Van Hove singularities: limits and scaling

1. Scaling at a critical point

Let E(k) be a smooth band on the d-dimensional Brillouin torus. Its density per spin and volume is g(E) = ∫ dᵈk δ(E − E(k))/(2π)ᵈ. At a nondegenerate critical point of energy E_c the Hessian has eigenvalues ħ²/mᵢ ≠ 0; the index j counts the negative ones. Put ε = E − E_c and M = |m₁⋯m_d|; Θ is the unit step.

Dimensional analysis with M, ħ and ε gives g ∝ √M ħ⁻ᵈ |ε|^(d/2 − 1). The Morse lemma fixes the coefficient. In suitable local coordinates u the band is E_c + Q, where Q = Σ ±uᵢ² has j minus signs, and the Jacobian is 2^(d/2) √M ħ⁻ᵈ [1 + O(u)]. Its odd terms cancel under u → −u; its quadratic terms carry another power of ε. The leading singularity is therefore that of

2^(d/2) √M J/(2πħ)ᵈ, with J = ∫ dᵈu δ(ε − Q).

At a minimum, J = ε^(−1/2), π, 2π√ε for d = 1, 2, 3 and ε > 0. For a planar saddle in a disc of radius R, J = arcosh(R²/|ε|) ≈ ln(2R²/|ε|). For d = 3, j = 1 and |u₁| < R along the negative direction, each plane with u₁² > −ε contributes π, so J = 2πR − 2πΘ(−ε)√(−ε). The singular parts are:

d = 1, j = 0: Θ(ε) √(M/2ε)/(πħ)
d = 2, j = 0: Θ(ε) √M/(2πħ²)
d = 2, j = 1: √M ln(W/|ε|)/(2π²ħ²)
d = 3, j = 0: +A Θ(ε) √ε, with A = √(2M)/(2π²ħ³)
d = 3, j = 1: −A Θ(−ε) √(−ε)

Index d − j follows from ε → −ε. Changing W adds a constant, so W depends on the whole band.

If all critical points are nondegenerate, the Morse inequalities require at least C(d,j) of index j, this binomial coefficient being the Betti number of the torus.

2. The square lattice

Model the CuO₂ band of La₂₋ₓSrₓCuO₄ by independent electrons, 1 − x per cell, with lattice constant a and (X, Y) = ak:

E(k) = −2t(cos X + cos Y) + 4t′ cos X cos Y, 0 ≤ t′ < t/2.

The gradient vanishes where sin X = sin Y = 0: one minimum, two saddles and one maximum, the least allowed. The saddles (π, 0) and (0, π) lie at E_s = −4t′, with masses

m₁ = −ħ²/[2a²(t − 2t′)], m₂ = ħ²/[2a²(t + 2t′)].

Henceforth ε = E − E_s, τ = √(t² − 4t′²), and ρ = a²g is the density per cell and spin. Integrating over Y and setting v = cos X gives

ρ = π⁻² ∫ dv {(1 − v²)[(2t − 4t′v)² − (E + 2tv)²]}^(−1/2),

taken where both factors are positive. Legendre's reduction yields, inside the band,

ρ = K(1 − ε²/(16D))/(2π²√D), D = τ² + t′ε, (1)

with K(λ) = ∫ dφ (1 − λ sin²φ)^(−1/2) from 0 to π/2. Thus tρ depends on the two ratios ε/t and t′/t.

3. Energy regimes

Near the saddle, K(λ) ≈ ln(4/√(1 − λ)) gives

ρ = ρ₀[L − (ε/2ε*)(L − 1) + O(ε²L)], (2)

ρ₀ = 1/(2π²τ), L = ln(W/|ε|), W = 16τ, ε* = τ²/t′,

for |ε| ≪ τ, ε*. The coefficient ρ₀ equals the Morse value for two saddles. The asymmetry vanishes at t′ = 0.

At a small height η above the band bottom, K ≈ (π/2)(1 + λ/4) gives the step and its slope:

ρ ≈ [1 + (t − 4t′)η/(8(t − 2t′)²)]/[4π(t − 2t′)].

As t′ → t/2, m₁ diverges and ε* → 0. Since D = t′(ε + ε*), the logarithm crosses over at ε ≈ ε* to

ρ ≈ ln(128t/ε)/(2π²√(2tε)), ε* ≪ ε ≪ t.

4. Filling at the saddle

Put cos X = tanh α and cos Y = tanh β. Then E < E_s means α + β > σ = artanh(2t′/t). Each variable has distribution (sech α)/π, so their sum s has distribution 2s/(π² sinh s). At zero temperature, counting both spins, the Fermi level meets E_s at

x_s = (4/π²) ∫ s ds/sinh s, from 0 to σ.

For small r = t′/t, x_s ≈ (8/π²)(r + 10r³/9). For r → 1/2, 1 − x_s ≈ (8/π²)(σ + 1)exp(−σ).

5. Two cutoffs of the logarithm

Keep the leading term ρ₀L, with all energies below small against τ and ε*.

Interlayer hopping t_z > 0 adds −2t_z cos Z to the band, Z being the third Bloch phase. The counts by index become 1, 3, 3, 1. Averaging over Z with Jensen's formula gives

ρ/ρ₀ = ln(W/t_z) for |ε| ≤ 2t_z,
ρ/ρ₀ = ln(W/t_z) − arcosh(|ε|/2t_z) for |ε| > 2t_z.

For 0 < ξ = |ε| − 2t_z ≪ t_z the drop from the plateau is ρ₀√(ξ/t_z): the three-dimensional law, with index 1 at the lower edge and index 2 at the upper. For |ε| ≫ t_z, ρ/ρ₀ ≈ L + t_z²/ε². The dimensional crossover lies at |ε| ≈ 2t_z.

At temperature T and t_z = 0, define ρ_T = ∫ ρ(−∂f/∂E) dE, with f the Fermi function at chemical potential E_s + Δ. Integrating by parts and summing over the poles of f gives

ρ_T/ρ₀ = ln(W/(2πk_BT)) − Re ψ(1/2 + iΔ/(2πk_BT)),

where ψ is the digamma function. Its expansions give

|Δ| ≪ k_BT: ρ_T/ρ₀ ≈ ln(W/ε_T) − 7ζ(3)[Δ/(2πk_BT)]²,
|Δ| ≫ k_BT: ρ_T/ρ₀ ≈ ln(W/|Δ|) + (π²/6)(k_BT/Δ)².

Here ε_T = (π/2)exp(−γ)k_BT = 0.882 k_BT, with γ Euler's constant. The leading terms cross at |Δ| = ε_T. The two cutoffs coincide at the temperature T* where ε_T = t_z.

The plot below compares the two cutoffs with the bare logarithm, a straight line on this axis, for the assumed values t = 0.4 eV, t′ = 0.08 eV and t_z = 5 meV; the thermal curve is ρ_T/ρ₀ against |Δ| for a single plane at T* = 65.8 K. Both level off at ln(W/t_z) = 7.07 near the saddle and rejoin the logarithm far from it. Hopping leaves a flat plateau that ends in a square-root edge at |ε| = 2t_z, whereas temperature rounds the peak smoothly.

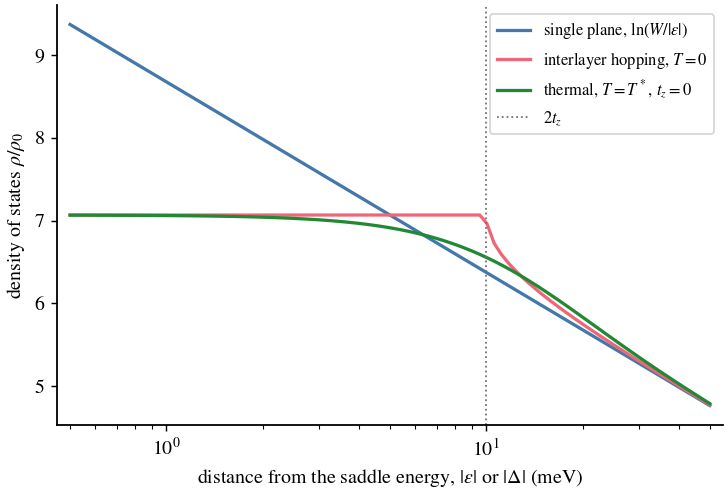

6. Numbers

Assume t = 0.4 eV, t′ = 0.08 eV, t_z = 5 meV and a = 0.38 nm. The results are the model's.

Saddle masses: m₁ = −1.10 and m₂ = 0.471 electron masses.
Logarithm: ρ₀ = 0.138 eV⁻¹ and W = 5.87 eV.
Crossover: ε* = 1.68 eV exceeds t, so the window ε* ≪ ε ≪ t is empty.
Saddle filling at t_z = 0: x_s = 0.170.
Plateau: height 0.977 eV⁻¹, width 20 meV.
Thermal cutoff: ρ_T = 0.919 eV⁻¹ at 100 K, Δ = 0 and t_z = 0; T* = 65.8 K.

For the single plane at ε = 20 meV, the leading logarithm gives 0.7851 eV⁻¹, expansion (2) gives 0.7812 eV⁻¹, and (1) gives 0.7813 eV⁻¹.